Dear colleague,

The angular factor you need for the $4f_{5/2}$--$4f_{7/2}$ exchange in Yb is the reduced matrix element of $C^k$ between spinor harmonics. I derive it below from a rotationally invariant sum evaluated on the polar axis, show that it is the same for the large and small components of a Dirac orbital, and apply it to a model of the filled $4f$ shell.

\paragraph{Conventions.}
I use atomic units and Condon--Shortley phases. With $\mathbf n$ a unit vector, $C^k_q(\mathbf n)=\sqrt{4\pi/(2k+1)}\,Y_{kq}(\mathbf n)$. The nonzero integer $\kappa$, whose sign I call $s$, fixes both angular momenta:
\begin{equation}
j=|\kappa|-\tfrac12,\qquad l=j+\tfrac{s}{2}.
\label{eq:jl}
\end{equation}
The spinor harmonics couple $l$ and spin $\tfrac12$, in that order. With the Clebsch--Gordan coefficients written out, they are
\begin{equation}
\Omega_{\kappa m}(\mathbf n)=\frac{1}{\sqrt{2l+1}}
\begin{pmatrix}
-s\sqrt{l+\tfrac12-sm}\;Y_{l,m-1/2}(\mathbf n)\\[3pt]
\sqrt{l+\tfrac12+sm}\;Y_{l,m+1/2}(\mathbf n)
\end{pmatrix}.
\label{eq:omega}
\end{equation}
The Wigner--Eckart theorem defines the reduced element through
\begin{equation}
\begin{split}
\langle\kappa_a m_a|C^k_q|\kappa_b m_b\rangle
&=\int d^2n\;\Omega^\dagger_{\kappa_a m_a}C^k_q\,\Omega_{\kappa_b m_b}\\
&=(-1)^{j_a-m_a}
\begin{pmatrix}j_a&k&j_b\\-m_a&q&m_b\end{pmatrix}
\langle\kappa_a\|C^k\|\kappa_b\rangle .
\end{split}
\label{eq:we}
\end{equation}
If $j_a$, $k$, $j_b$ violate the triangle condition, all these integrals vanish and I set the reduced element to zero. Otherwise I use two standard properties of the $3j$ symbol. Exchanging two columns, or reversing all three projections, multiplies it by $(-1)^{j_a+k+j_b}$. Its square, summed over $m_a$ and $q$ at fixed $m_b$, is $1/(2j_b+1)$, so that the sum over all three projections is one.

\paragraph{Reduction to a single direction.}
Multiply Eq.~\eqref{eq:we} by the phase and the $3j$ symbol standing on its right, and sum over all projections. The squares add up to one, which leaves
\begin{equation}
\langle\kappa_a\|C^k\|\kappa_b\rangle=\int d^2n\;S(\mathbf n),
\end{equation}
where
\begin{equation}
S(\mathbf n)=\sum_{m_a,q,m_b}(-1)^{j_a-m_a}
\begin{pmatrix}j_a&k&j_b\\-m_a&q&m_b\end{pmatrix}
\Omega^\dagger_{\kappa_a m_a}C^k_q\,\Omega_{\kappa_b m_b}.
\label{eq:S}
\end{equation}
To see that $S$ does not depend on $\mathbf n$, express the $3j$ symbol as a Clebsch--Gordan coefficient:
\begin{equation}
\begin{split}
S&=\frac{(-1)^{j_a-j_b+k}}{\sqrt{2j_a+1}}\sum_{m_a}\Omega^\dagger_{\kappa_a m_a}\Phi_{m_a},\\
\Phi_{m_a}&=\sum_{q,m_b}\langle k\,q,\,j_b\,m_b|j_a\,m_a\rangle\,C^k_q\,\Omega_{\kappa_b m_b}.
\end{split}
\end{equation}
Under a rotation $\mathcal R$, with spin matrix $U$ and Wigner matrix $D^j$, the spinor harmonics obey
\begin{equation}
U\,\Omega_{\kappa m}(\mathcal R^{-1}\mathbf n)=\sum_{m'}\Omega_{\kappa m'}(\mathbf n)\,D^j_{m'm}.
\label{eq:rot}
\end{equation}
The $\Phi_{m_a}$ are coupled to angular momentum $j_a$, so they obey the same law with $D^{j_a}$. Both $U$ and $D^{j_a}$ are unitary and cancel from $\sum\Omega^\dagger\Phi$. Hence $S(\mathcal R^{-1}\mathbf n)=S(\mathbf n)$ for every rotation, $S$ is a constant, and we may evaluate it on the polar axis $\mathbf e_z$:
\begin{equation}
\langle\kappa_a\|C^k\|\kappa_b\rangle=4\pi\,S(\mathbf e_z).
\label{eq:pole}
\end{equation}

\paragraph{Evaluation on the axis.}
There $Y_{l\mu}=\delta_{\mu0}\sqrt{(2l+1)/4\pi}$ and $C^k_q=\delta_{q0}$. The spinor harmonics with $|m|>\tfrac12$ therefore vanish. For $m=\pm\tfrac12$ the surviving square root in Eq.~\eqref{eq:omega} is $\sqrt{l+\tfrac12-\tfrac s2}=\sqrt{j+\tfrac12}$, so that
\begin{equation}
\Omega_{\kappa,1/2}(\mathbf e_z)=-s\sqrt{\frac{2j+1}{8\pi}}\begin{pmatrix}1\\0\end{pmatrix},
\qquad
\Omega_{\kappa,-1/2}(\mathbf e_z)=\sqrt{\frac{2j+1}{8\pi}}\begin{pmatrix}0\\1\end{pmatrix}.
\label{eq:axis}
\end{equation}
Two terms of Eq.~\eqref{eq:S} remain, those with $q=0$ and $m_a=m_b=\mp\tfrac12$:
\begin{equation}
\begin{split}
4\pi S(\mathbf e_z)=\tfrac12\sqrt{(2j_a+1)(2j_b+1)}\,\Bigg[
&(-1)^{j_a+1/2}\begin{pmatrix}j_a&k&j_b\\ \tfrac12&0&-\tfrac12\end{pmatrix}\\
&+s_as_b\,(-1)^{j_a-1/2}\begin{pmatrix}j_a&k&j_b\\ -\tfrac12&0&\tfrac12\end{pmatrix}\Bigg].
\end{split}
\end{equation}
Reversing the projections in the second symbol shows that the second term is the first multiplied by $-s_as_b(-1)^{j_a+j_b+k}$. Now $(s_a+s_b)/2$ is $\pm1$ for equal signs and $0$ for opposite signs, so $-s_as_b=(-1)^{(s_a+s_b)/2}$. With Eq.~\eqref{eq:jl} the multiplier becomes
\begin{equation}
-s_as_b\,(-1)^{j_a+j_b+k}=(-1)^{l_a+k+l_b}.
\end{equation}
The two terms thus add when $l_a+k+l_b$ is even and cancel when it is odd. In the first symbol, exchange the last two columns and then reverse the projections; the same sign arises twice and drops out. Equation~\eqref{eq:pole} now gives the result:
\begin{equation}
\boxed{\;
\langle\kappa_a\|C^k\|\kappa_b\rangle
=(-1)^{j_a+1/2}\sqrt{(2j_a+1)(2j_b+1)}
\begin{pmatrix}j_a&j_b&k\\-\tfrac12&\tfrac12&0\end{pmatrix}
\Pi(l_a+k+l_b)\;}
\label{eq:result}
\end{equation}
with $\Pi(L)=\tfrac12[1+(-1)^L]$, which is one for even $L$ and zero for odd $L$.

You can check a table of these elements with a sum rule. By the orthogonality of the $3j$ symbols, the squared symbol of Eq.~\eqref{eq:result}, weighted by $2k+1$ and summed over all $k$, gives one. Inserting $(-1)^{j_a+j_b+k}$ reverses the projections in one of the two factors, and the same orthogonality then gives zero. Even and odd $k$ therefore supply one half each, and
\begin{equation}
\sum_k(2k+1)\,\langle\kappa_a\|C^k\|\kappa_b\rangle^2=\tfrac12(2j_a+1)(2j_b+1).
\label{eq:sum}
\end{equation}

\paragraph{Reversing both signs of $\kappa$.}
The replacement $\kappa\to-\kappa$ keeps $j$ and changes $l$ by one unit. Made on both sides, it changes $l_a+l_b$ by $0$ or $\pm2$. Since the orbital momenta enter Eq.~\eqref{eq:result} through $\Pi$ alone,
\begin{equation}
\langle-\kappa_a\|C^k\|-\kappa_b\rangle=\langle\kappa_a\|C^k\|\kappa_b\rangle .
\label{eq:flip}
\end{equation}
The remaining factors in Eq.~\eqref{eq:we} do not contain $l$, so the equality extends to every pair of projections.

\paragraph{Slater integrals.}
I now add two premises. The orbitals are central-field Dirac spinors in the standard representation,
\begin{equation}
\psi_a=\frac1r\begin{pmatrix}P_a(r)\,\Omega_{\kappa_a m_a}\\ iQ_a(r)\,\Omega_{-\kappa_a m_a}\end{pmatrix},
\qquad\int_0^\infty(P_a^2+Q_a^2)\,dr=1,
\end{equation}
with real $P_a$ and $Q_a$ independent of $m_a$. The electrons interact through the instantaneous Coulomb potential, whose multipole expansion is
\begin{equation}
\frac1{r_{12}}=\sum_{k,q}\frac{r_<^k}{r_>^{k+1}}\,(-1)^q\,C^k_q(\mathbf n_1)\,C^k_{-q}(\mathbf n_2),
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of the two radii. This operator is a unit matrix in the Dirac indices of each electron, so it connects large with large and small with small components. By Eq.~\eqref{eq:flip} the two contributions share one angular factor:
\begin{equation}
r^2\!\int d^2n\;\psi_a^\dagger C^k_q\psi_b
=\rho_{ab}(r)\,\langle\kappa_a m_a|C^k_q|\kappa_b m_b\rangle,
\qquad \rho_{ab}=P_aP_b+Q_aQ_b .
\end{equation}
Applying this to each electron in turn gives
\begin{equation}
\langle ab|r_{12}^{-1}|cd\rangle=\sum_{k,q}(-1)^q
\langle\kappa_a m_a|C^k_q|\kappa_c m_c\rangle
\langle\kappa_b m_b|C^k_{-q}|\kappa_d m_d\rangle\,R^k(abcd),
\label{eq:coul}
\end{equation}
\begin{equation}
R^k(abcd)=\int_0^\infty\!\!\int_0^\infty\rho_{ac}(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,\rho_{bd}(r_2)\,dr_1\,dr_2 .
\label{eq:slater}
\end{equation}
The radial functions therefore enter the Coulomb Slater integrals only through the densities $P_aP_b+Q_aQ_b$.

In a Slater determinant of orthonormal orbitals, each occupied pair contributes the exchange energy $-\langle ab|r_{12}^{-1}|ba\rangle$. Put $c=b$ and $d=a$ in Eq.~\eqref{eq:coul}. Because $(-1)^qC^k_{-q}=(C^k_q)^*$, the angular product becomes $|\langle\kappa_a m_a|C^k_q|\kappa_b m_b\rangle|^2$. For two different filled subshells we sum over $m_a$, $m_b$ and $q$; the squared $3j$ symbols again add up to one, and the exchange energy between the subshells is
\begin{equation}
E_x=-\sum_k\langle\kappa_a\|C^k\|\kappa_b\rangle^2\,G^k,\qquad G^k=R^k(abba).
\label{eq:ex}
\end{equation}
Omitting the sum over $m_b$ shows that each electron of subshell $b$ has the exchange energy $E_x/(2j_b+1)$ with the filled subshell $a$.

\paragraph{Illustration: the $4f$ shell of Yb.}
Take the configuration $4f_{5/2}^6\,4f_{7/2}^8$, with $\kappa_a=3$ and $\kappa_b=-4$. The triangle condition allows $1\le k\le6$, and $l_a=l_b=3$ selects $k=2,4,6$. The small components have orbital momenta $2$ and $4$, which select the same ranks. Equations~\eqref{eq:result} and \eqref{eq:ex} give
\begin{equation}
E_x=-\left(\frac{8}{35}\,G^2+\frac{40}{77}\,G^4+\frac{200}{143}\,G^6\right).
\label{eq:yb}
\end{equation}
Weighted by $5$, $9$ and $13$, the three coefficients add up to $24$, as Eq.~\eqref{eq:sum} requires.

For the radial functions I take a model in which both subshells move in the potential $-Z/r$, with an assumed screened charge $Z=20$. Let $x=Zr$ and $\zeta=Z\alpha$, with $\alpha$ the fine-structure constant, and let $\epsilon$ be the orbital energy, rest energy included, in units of the rest energy. The radial Dirac equations read
\begin{equation}
\frac{dP}{dx}+\frac{\kappa}{x}P=\left(\frac{1+\epsilon}{\zeta}+\frac{\zeta}{x}\right)Q,\qquad
\frac{dQ}{dx}-\frac{\kappa}{x}Q=\left(\frac{1-\epsilon}{\zeta}-\frac{\zeta}{x}\right)P .
\end{equation}
The radial quantum number $\nu=4-|\kappa|$ is $1$ for $4f_{5/2}$ and $0$ for $4f_{7/2}$. Define $\gamma=\sqrt{\kappa^2-\zeta^2}$, $N=\sqrt{(\nu+\gamma)^2+\zeta^2}$ and $y=2x/N$. For these two values of $\nu$, substitution confirms that $\epsilon=(\nu+\gamma)/N$ and
\begin{equation}
\left.\begin{matrix}P\\Q\end{matrix}\right\}
=\pm A\sqrt{1\pm\epsilon}\;y^\gamma e^{-y/2}
\left[(N-\kappa)\left(1-\frac{\nu y}{2\gamma+1}\right)\mp\nu\right],
\end{equation}
with upper signs for $P$. I normalise these functions in $x$, so that $\rho_{ab}\,dx$ replaces $\rho_{ab}\,dr$; this requires
\begin{equation}
A^{-2}=N\,\Gamma(2\gamma+1)\left[\frac{(N-\kappa)^2}{(2\gamma+1)^{\nu}}+\nu\right].
\end{equation}
Put $g=\gamma_a+\gamma_b$, $\lambda=1/N_a+1/N_b$ and $t=\lambda x$. One orbital carries a linear polynomial and the other a constant, so multiplying out gives
\begin{equation}
\rho_{ab}\,dx=(u+vt)\,t^g e^{-t}\,dt,
\end{equation}
which defines the constants $u$ and $v$. In Eq.~\eqref{eq:slater} the regions $r_1<r_2$ and $r_2<r_1$ contribute equally to $G^k$. Setting $r_<=wr_>$ and integrating over $r_>$ with Euler's gamma integral leaves
\begin{equation}
G^k=2\lambda Z\,\Gamma(2g+1)\int_0^1\frac{w^{g+k}\,dw}{(1+w)^{2g+1}}
\left[u^2+(2g+1)uv+\frac{(2g+1)(2g+2)\,v^2w}{(1+w)^2}\right].
\end{equation}
Numerical quadrature, with the energies converted to electronvolts, gives the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $\langle3\|C^k\|-4\rangle$ & $G^k$ (eV) & term of $E_x$ (eV)\\
\hline
2 & $0.4781$ & $15.31$ & $-3.50$\\
4 & $-0.7207$ & $10.23$ & $-5.31$\\
6 & $1.183$ & $7.57$ & $-10.58$\\
\hline
\end{tabular}
\end{center}

The total is $E_x=-19.39$~eV, or $-2.42$~eV for each $4f_{7/2}$ electron. Although $G^6$ is the smallest of the three integrals, its angular weight makes it supply more than half of the total, 54.6 percent. Deleting $Q_aQ_b$ from the density, with $P_a$ and $P_b$ unchanged, would increase $|E_x|$ by 0.051 percent. These energies belong to the model with its assumed charge, whereas the coefficients in Eq.~\eqref{eq:yb} hold for any central-field radial functions you choose for Yb.

Why does deleting the small components change $|E_x|$ so little, and why does it increase it? The plot shows the two parts of the $4f_{5/2}$--$4f_{7/2}$ density $\rho_{ab}$ against $x$ for $Z=20$, with $Q_aQ_b$ magnified a thousandfold. Inside the node of $Q_a$ at $x=28.0$, where most of the density lies, the tiny product $Q_aQ_b$ has the opposite sign to $P_aP_b$ and so slightly reduces $|\rho_{ab}|$.

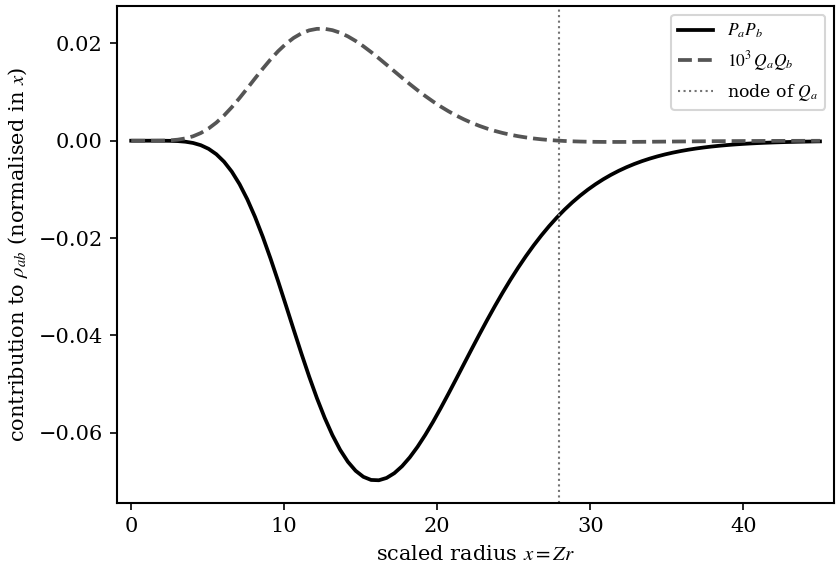

With best wishes.